# Appendix A. Early-time isotope exchange profile in an oxide with a non-reacting back interface

An oxide film on a non-reacting barrier can take up $^{18}$O from the gas without growing: O$_2$ molecules dissolve at the free surface, diffuse through the film and swap atoms with the silica network. We derive the depth profile of $^{18}$O in the network at early times, together with bounds that fix the interval of time in which the profile holds.

## A.1 Premises and conventions

The film is planar and occupies $0\le x\le L$, with the gas at $x=0$ and the barrier at $x=L$. The temperature is uniform and constant. The model consists of six premises.

1. **Network.** The network contains $N_{\mathrm O}$ oxygen atoms per unit volume. This density is uniform and constant, and network atoms do not diffuse.
2. **Dissolved oxygen.** The mobile species is molecular O$_2$, which is neither created nor consumed in the film. It obeys Fick's law with a constant diffusivity $D$, the same for all isotopic forms of the molecule.
3. **Exchange.** Each atom of a dissolved molecule changes places with a network atom at the same depth with probability $k$ per unit time. Neither the rate nor the choice of partner depends on the isotope. There is no other route into the network, and in particular no direct exchange between the gas and the surface.
4. **Free surface.** At $x=0$ the dissolved oxygen is in equilibrium with the gas. Its concentration there is $C$ molecules per unit volume, and its isotopic composition is that of the gas.
5. **Back interface.** The barrier does not consume, transmit or exchange oxygen. The flux of each isotopic form of O$_2$ vanishes at $x=L$.
6. **History.** Before $t=0$ the film has come to equilibrium with O$_2$ of $^{18}$O atom fraction $y_0$. At $t=0$ the fraction in the gas is switched to $y_g\ne y_0$ at unchanged pressure.

The rate $k$ is defined per atom of a molecule. A molecule therefore undergoes swaps at the rate $2k$, and a rate constant defined per molecule must be halved before it is used below.

A swap leaves the number of molecules unchanged, so the total O$_2$ concentration obeys the diffusion equation without a source. Its steady solution is linear in $x$. Premise 5 makes the slope zero and premise 4 fixes the value, so the concentration equals $C$ at every depth. By premise 6 this state is established before the switch, and the switch does not disturb it. What diffuses afterwards is the isotopic label, through a uniform population of molecules.

Let $y_m(x,t)$ be the $^{18}$O fraction among the atoms of the dissolved molecules and $y_n(x,t)$ that among the network atoms. We use the normalised excess fractions

$$
f=\frac{y_m-y_0}{y_g-y_0},\qquad F=\frac{y_n-y_0}{y_g-y_0}. \tag{A1}
$$

For pure $^{18}$O$_2$ and a film initially free of $^{18}$O, $f$ and $F$ are the atom fractions themselves. We call $f$ the molecular tracer fraction and $F$ the network fraction.

## A.2 Balance equations

Let $c_1$ and $c_2$ be the concentrations of molecules that contain one and two $^{18}$O atoms. The molecules then hold $c_1+2c_2=2Cy_m$ atoms of $^{18}$O per unit volume. Both kinds of molecule have the same diffusivity, so the flux of these atoms is $-2CD\,\partial y_m/\partial x$, however the isotope is distributed between the two kinds.

There are $2C$ molecular atoms per unit volume and hence $2Ck$ swaps per unit volume and time. A swap brings an $^{18}$O atom into the network if the molecular atom is $^{18}$O and its partner is not, which has probability $y_m(1-y_n)$. It removes one in the opposite case, which has probability $y_n(1-y_m)$. The net rate of transfer to the network per unit volume is

$$
2Ck\,[\,y_m(1-y_n)-y_n(1-y_m)\,]=2Ck\,(y_m-y_n). \tag{A2}
$$

The products cancel, so the transfer is linear at any degree of enrichment. It is a loss for the molecules and a gain for the network. Dividing the two atom balances by $y_g-y_0$, and the molecular one also by $2C$, gives

$$
\frac{\partial f}{\partial t}=D\frac{\partial^2 f}{\partial x^2}-k(f-F),\qquad
N_{\mathrm O}\frac{\partial F}{\partial t}=2Ck\,(f-F). \tag{A3}
$$

Premises 4 to 6 supply the boundary and initial conditions

$$
f(0,t)=1,\qquad \frac{\partial f}{\partial x}(L,t)=0,\qquad f(x,0)=F(x,0)=0. \tag{A4}
$$

The equation for $F$ contains no spatial derivative and needs no boundary condition.

Diffusion and exchange define the length $a=(D/k)^{1/2}$. We introduce the dimensionless quantities

$$
\xi=\frac{x}{a},\quad \lambda=\frac{L}{a},\quad \theta=kt,\quad
\varepsilon=\frac{2C}{N_{\mathrm O}},\quad \tau=\varepsilon\theta=\frac{2Ckt}{N_{\mathrm O}}. \tag{A5}
$$

Here $\varepsilon$ is the ratio of molecular to network oxygen atoms. The two time variables count swaps: $\theta$ is the mean number per atomic site in the molecules, and $\tau$ is the mean number per network site. With subscripts $\theta$, $\tau$ and $\xi$ denoting partial derivatives, Eq. (A3) becomes

$$
f_\theta=f_{\xi\xi}-f+F,\qquad F_\theta=\varepsilon\,(f-F). \tag{A6}
$$

The second equation is integrated with the factor $e^{\varepsilon\theta}$ and the initial value $F=0$:

$$
F(\xi,\theta)=\varepsilon\int_0^\theta e^{-\varepsilon(\theta-\theta')}f(\xi,\theta')\,d\theta'. \tag{A7}
$$

At the free surface $f=1$, and the integral gives, without approximation,

$$
F(0,\theta)=1-e^{-\tau}. \tag{A8}
$$

The network at the surface thus becomes labelled on the time scale $t_N=N_{\mathrm O}/(2Ck)$, for which $\tau=1$.

## A.3 The molecular tracer in an unlabelled network

We first omit the terms in $F$ on the right-hand sides of Eq. (A6), which describe the return of label from the network to the molecules. Section A.5 bounds the resulting error. The network then acts as a first-order sink, and the tracer fraction in this approximation, $f_0$, obeys

$$
\frac{\partial f_0}{\partial\theta}=\frac{\partial^2 f_0}{\partial\xi^2}-f_0 \tag{A9}
$$

with the conditions (A4).

### Quasi-steady profile

The time-independent solution $g(\xi)$ satisfies $g''=g$, where a prime denotes $d/d\xi$. Its general form is $A\cosh(\lambda-\xi)+B\sinh(\lambda-\xi)$. The condition $g'(\lambda)=0$ requires $B=0$, and $g(0)=1$ requires $A=1/\cosh\lambda$. Hence

$$
g(\xi)=\frac{\cosh(\lambda-\xi)}{\cosh\lambda}. \tag{A10}
$$

This profile is steady for Eq. (A9). It is called quasi-steady because in the full problem it drifts as the network fills with label.

### Approach to the quasi-steady profile

The deficit $w=g-f_0$ also obeys Eq. (A9), with $w=0$ at $\xi=0$, $w_\xi=0$ at $\xi=\lambda$, and the initial value $w=g$. Since the initial value is positive and the boundary conditions are homogeneous, the maximum principle for parabolic equations gives $w\ge0$ at all times.

The eigenfunctions that fit these boundary conditions are $\sin\mu_n\xi$, with $\mu_n=(2n+1)\pi/(2\lambda)$ and $n=0,1,2,\dots$ They are orthogonal on $0\le\xi\le\lambda$, and the integral of the square of each is $\lambda/2$. To expand $g$, put $I_n=\int_0^\lambda g\sin\mu_n\xi\,d\xi$, replace $g$ by $g''$ and integrate twice by parts:

$$
I_n=\Big[g'\sin\mu_n\xi-\mu_n g\cos\mu_n\xi\Big]_0^\lambda-\mu_n^2I_n=\mu_n-\mu_n^2I_n .
$$

Thus $I_n=\mu_n/(1+\mu_n^2)$. By Eq. (A9) each mode decays at the dimensionless rate $1+\mu_n^2$, so that

$$
w(\xi,\theta)=\frac{2}{\lambda}\sum_{n=0}^{\infty}\frac{\mu_n}{1+\mu_n^2}\,\sin(\mu_n\xi)\,e^{-(1+\mu_n^2)\theta}. \tag{A11}
$$

The slowest mode has the decay time

$$
t_1=\left(k+\frac{\pi^2D}{4L^2}\right)^{-1}, \tag{A12}
$$

which is shorter than both the exchange time $1/k$ and the diffusion time $4L^2/(\pi^2D)$.

### Time lag

The network accumulates the tracer over time, so the transient affects it through the integrated deficit $h(\xi)=\int_0^\infty w\,d\theta$. Integrate the equation for $w$ over all $\theta$. The left-hand side gives $-g$, because $w$ falls from $g$ to zero, and therefore

$$
h''-h=-g,\qquad h(0)=0,\qquad h'(\lambda)=0. \tag{A13}
$$

With $u=\lambda-\xi$ one has $d^2(u\sinh u)/du^2-u\sinh u=2\cosh u$. A particular solution is therefore $-u\sinh u/(2\cosh\lambda)$, and it has zero slope at $u=0$. Adding the multiple of $\cosh u$ that makes $h$ vanish at $u=\lambda$ yields

$$
h=m\,g,\qquad m(\xi)=\tfrac12\big[\lambda\tanh\lambda-(\lambda-\xi)\tanh(\lambda-\xi)\big]. \tag{A14}
$$

Since $u\tanh u$ increases with $u$ for $u\ge0$, the function $m$ rises monotonically from zero at the free surface to

$$
m_L=\tfrac12\,\lambda\tanh\lambda \tag{A15}
$$

at the back interface.

## A.4 The early-time network profile

With the return of label omitted, the network equation reads $F_\theta=\varepsilon f_0$. Inserting $f_0=g-w$ and integrating from $F=0$ gives

$$
F\simeq\varepsilon\left[\theta g-\int_0^\theta w\,d\theta'\right]
=\varepsilon\left[(\theta-m)\,g+\int_\theta^\infty w\,d\theta'\right]. \tag{A16}
$$

The last integral decays exponentially, by Eq. (A11). The network fraction at each depth then grows linearly in time, delayed by the lag $m(\xi)/k$. Because $w\ge0$, the first integral in Eq. (A16) lies between zero and $mg$. For $\theta\gg m$ it is small compared with $\theta g$, which leaves $F\simeq\tau g$, or

$$
\boxed{\;F(x,t)\simeq\frac{2Ckt}{N_{\mathrm O}}\,\frac{\cosh[(L-x)/a]}{\cosh(L/a)},\qquad a=\sqrt{D/k}\;} \tag{A17}
$$

The shape of this profile is independent of time and is that of the quasi-steady molecular tracer. Its amplitude grows in proportion to $t$, and its slope vanishes at the back interface.

## A.5 Range of validity

### First correction from the return of label

To isolate the return of label, take $\tau$ as the time variable and let $\varepsilon\to0$ at fixed $\tau$. The term $f_\theta=\varepsilon f_\tau$ drops out of Eq. (A6), which becomes

$$
f_{\xi\xi}=f-F,\qquad F_\tau=f-F .
$$

Insert the expansions $f=g+\tau f_1+\dots$ and $F=\tau g+\tau^2F_2+\dots$ The terms of first order in the first equation give $f_1''-f_1=-g$, with $f_1(0)=0$ and $f_1'(\lambda)=0$. This is the problem (A13), so $f_1=h=mg$. The terms of first order in the second equation give $2F_2=f_1-g=(m-1)g$. Together with the lag from Eq. (A16), the result to first order in each of $1/\theta$ and $\tau$ is

$$
F\simeq\tau g\left[1-\frac{m}{\theta}+\frac{(m-1)\,\tau}{2}\right]. \tag{A18}
$$

The term $-\tau/2$ is the loss of label from network sites that have already acquired it. The term $+m\tau/2$ arises because label returned to the molecules raises $f$ above $g$, and so increases the supply at depth.

### Bounds on the full solution

In Eq. (A6) each unknown enters the equation of the other with a positive coefficient. The comparison principle for such cooperative systems therefore applies. It states that a pair of functions lies above the solution if it satisfies both equations with "$\ge$" in place of "$=$", meets the boundary conditions, and starts at or above the initial values. The same principle shows that non-negative boundary and initial values give $f\ge0$ and $F\ge0$.

*Lower bound.* The difference $f-f_0$ obeys Eq. (A9) with the added source $F\ge0$ and with zero boundary and initial data. Hence $f\ge f_0=g-w$. Insert this in Eq. (A7). The term in $g$ integrates to $(1-e^{-\tau})g$. In the term in $w$ the exponential does not exceed one, so that term is at most $\varepsilon h$. It follows that

$$
F\ge F_-=\big(1-e^{-\tau}-\varepsilon m\big)\,g. \tag{A19}
$$

*Upper bound.* For a constant $q$ with $0<q\le1$, define

$$
G(\xi,q)=\frac{\cosh q(\lambda-\xi)}{\cosh q\lambda},
$$

so that $G_{\xi\xi}=q^2G$ and $G(\xi,1)=g$. Consider the pair $\bar f=G$ and $\bar F=(1-e^{-\tau})G$. It meets the boundary conditions and starts at or above the initial values. It satisfies the network equation, since $\bar F_\theta=\varepsilon e^{-\tau}G=\varepsilon(\bar f-\bar F)$. In the molecular equation it leaves the remainder

$$
\bar f_\theta-\bar f_{\xi\xi}+\bar f-\bar F=\big(e^{-\tau}-q^2\big)\,G .
$$

The remainder is non-negative up to the time at which $e^{-\tau}=q^2$. We may choose $q$ so that this is the time of interest, and obtain

$$
F\le F_+=\big(1-e^{-\tau}\big)\,G\big(\xi,e^{-\tau/2}\big). \tag{A20}
$$

*A bound for all depths.* For $0<q\le1$,

$$
\frac{\partial\ln G}{\partial q}=(\lambda-\xi)\tanh q(\lambda-\xi)-\lambda\tanh q\lambda\;\ge\;-2m_L .
$$

Integration from $q$ to 1 gives $G\le g\exp[2m_L(1-q)]$. For $q=e^{-\tau/2}$ we have $1-q\le\tau/2$, and hence $G\le g\,e^{m_L\tau}$. Now use $\tau-\tau^2/2\le1-e^{-\tau}\le\tau$, $m\le m_L$ and $\varepsilon=\tau/\theta$ in Eqs. (A19) and (A20). The ratio of the full solution to the profile (A17) then satisfies, at every depth,

$$
1-\frac{\tau}{2}-\frac{m_L}{\theta}\;\le\;\frac{F}{\tau g}\;\le\;e^{m_L\tau}. \tag{A21}
$$

Under premises 1 to 6, Eq. (A17) therefore has a small relative error throughout the film when

$$
\frac{m_L}{k}\;\ll\;t\;\ll\;\frac{t_N}{\max(1,m_L)}. \tag{A22}
$$

Such an interval exists if $\varepsilon\,m_L\max(1,m_L)\ll1$.

The left-hand inequality expresses that the molecular tracer has been quasi-steady for most of the exposure. The lag $m_L/k$ tends to $L^2/(2D)$ for $L\ll a$ and to $L/(2\sqrt{Dk})$ for $L\gg a$.

The right-hand inequality contains the condition $F\ll1$. Since $G\le1$, Eqs. (A8) and (A20) show that $F$ is largest at the surface, so $F\ll1$ throughout the film is equivalent to $\tau\ll1$. For $m_L\le1$ nothing more is required. In a thick film, however, $m\simeq x/(2a)$ at depths where $L-x\gg a$, and the correction $m\tau/2$ in Eq. (A18) grows with depth although $F$ itself falls. A small relative error down to the back interface then requires $\tau L/(2a)\ll1$ as well.

## A.6 Limiting forms and total uptake

**Thick film.** Writing the hyperbolic cosines as exponentials turns Eq. (A10) into

$$
g=e^{-x/a}\,\frac{1+e^{-2(L-x)/a}}{1+e^{-2L/a}}. \tag{A23}
$$

For $L\gg a$ the denominator tends to one, and where $L-x\gg a$ the numerator does too. The profile reduces to the exponential

$$
F\simeq\frac{2Ckt}{N_{\mathrm O}}\,e^{-x/a}. \tag{A24}
$$

Within a distance of order $a$ from the barrier the second term of the numerator, which represents reflected tracer, must be kept. At $x=L$ the profile exceeds the exponential by the factor $2/(1+e^{-2L/a})$, which tends to 2.

**Thin film.** For $L\ll a$, expansion of both hyperbolic cosines to second order gives

$$
F\simeq\frac{2Ckt}{N_{\mathrm O}}\left[1-\frac{x(2L-x)}{2a^2}\right]. \tag{A25}
$$

The network is labelled almost uniformly, with a fractional drop of $L^2/(2a^2)$ across the film.

**Uptake.** The amount of label in the network per unit area follows by integrating Eq. (A17):

$$
Q=N_{\mathrm O}\int_0^LF\,dx=2Ckt\,a\tanh\frac{L}{a}=2Ct\sqrt{Dk}\,\tanh\frac{L}{a}. \tag{A26}
$$

The number of excess $^{18}$O atoms per unit area is $(y_g-y_0)Q$. The quasi-steady flux of label through the free surface is $-2CD\,\partial g/\partial x=(2CD/a)\tanh(L/a)$. This equals $Q/t$, so the network stores the label at the rate at which it enters the film. For $L\ll a$ the uptake is $2CktL$, independent of $D$. For $L\gg a$ it is $2Ct\sqrt{Dk}$, independent of $L$.

**Parameters fixed by a profile.** Evaluating Eq. (A17) at the two faces of the film and solving for the parameters gives

$$
a=\frac{L}{\operatorname{arcosh}[F(0,t)/F(L,t)]},\qquad
Ck=\frac{N_{\mathrm O}F(0,t)}{2t},\qquad CD=Ck\,a^2. \tag{A27}
$$

An early-time profile thus determines the products $Ck$ and $CD$. It does not separate their factors: multiplying $C$ by a constant and dividing both $k$ and $D$ by the same constant leaves $a$ and $\tau$, and hence Eq. (A17), unchanged.

## A.7 Numerical illustration

Consider an oxide of thickness $L$ = 50 nm on silicon nitride, exposed to $^{18}$O$_2$ at 1000 °C for $t$ = 10 s. The nitride is modelled as the barrier of premise 5, and the temperature enters through the values of the parameters. We assume a model oxide with $N_{\mathrm O}$ = 4.4 × 10²² cm⁻³, $C$ = 5 × 10¹⁶ cm⁻³, $D$ = 10⁻⁸ cm²/s and $k$ = 1000 s⁻¹, the rate being chosen to make $a$ comparable with $L$. All the results below belong to this model and are not measured properties of silica.

The exchange length is $a$ = 31.6 nm, so that $\lambda$ = 1.58 and $m_L$ = 0.726. The ratio of molecular to network atoms is $\varepsilon$ = 2.27 × 10⁻⁶. The slowest molecular transient decays in $t_1$ = 0.503 ms, the lag at the back interface is $m_L/k$ = 0.726 ms, and the network time scale is $t_N$ = 440 s. The exposure lies within the interval (A22), with $\theta$ = 10000 and $\tau$ = 0.0227.

The table lists the early-time profile, its corrected form and the two bounds on the full solution.

| $x/L$ | $g$ | $F$ (%), Eq. (A17) | $F$ (%), Eq. (A18) | $F_-$ (%), Eq. (A19) | $F_+$ (%), Eq. (A20) |
|---|---|---|---|---|---|
| 0 | 1.000 | 2.273 | 2.247 | 2.247 | 2.247 |
| 1/4 | 0.706 | 1.606 | 1.592 | 1.587 | 1.596 |
| 1/2 | 0.525 | 1.192 | 1.185 | 1.179 | 1.192 |
| 3/4 | 0.426 | 0.968 | 0.964 | 0.957 | 0.971 |
| 1 | 0.395 | 0.897 | 0.894 | 0.887 | 0.902 |

Because $m_L<1$, the correction in Eq. (A18) lowers the profile at every depth. By Eq. (A21), the ratio of the full solution to Eq. (A17) lies between 0.989 and 1.017 throughout the film. The uptake from Eq. (A26) is $Q$ = 2.91 × 10¹⁵ cm⁻².

According to Eq. (A17), the network fraction falls from 2.27 % at the free surface to 0.897 % at the nitride. The exponential (A24) would give 0.468 % at the nitride, so reflection of the tracer at the non-reacting interface raises the network fraction there by a factor of 1.92.

The plot below shows the network fraction against depth for this model oxide, with $L$ = 50 nm, $a$ = 31.6 nm and $t$ = 10 s. The bounds $F_-$ and $F_+$, which enclose the full solution, nearly coincide with the profile (A17) at every depth and, like it, level off at the nitride. The exponential (A24) starts from the same surface value as Eq. (A17) but omits the reflected tracer, and so falls increasingly below it with depth.

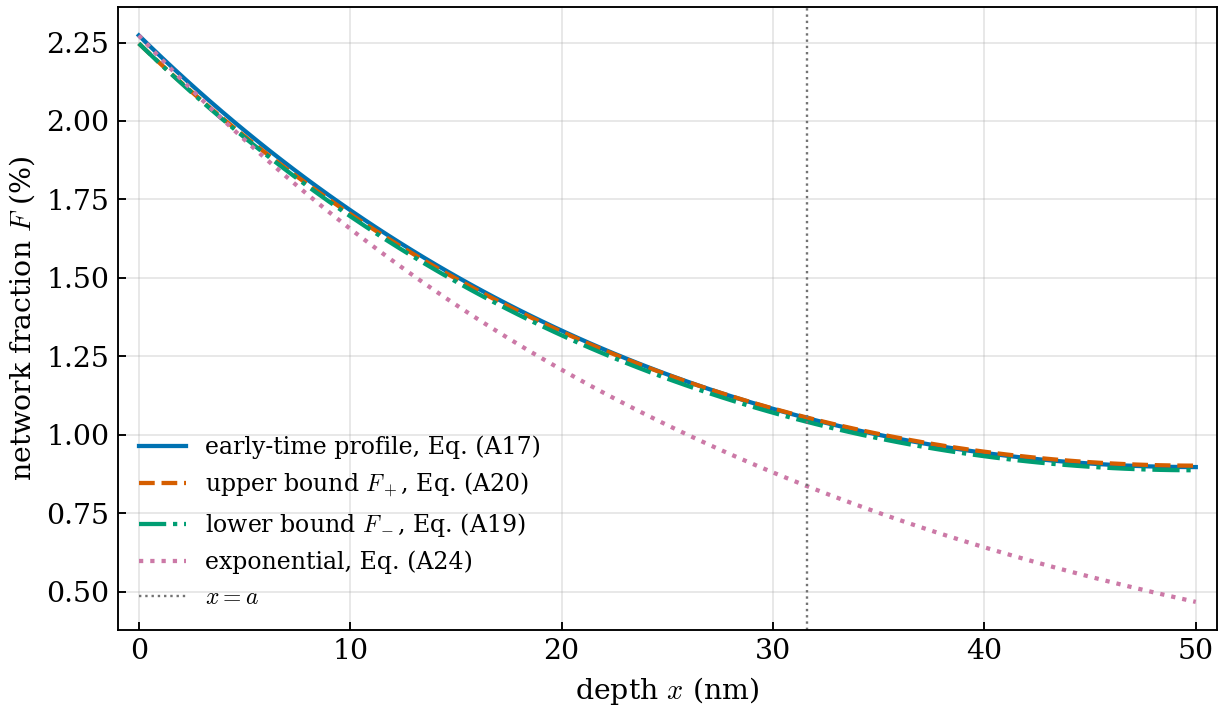

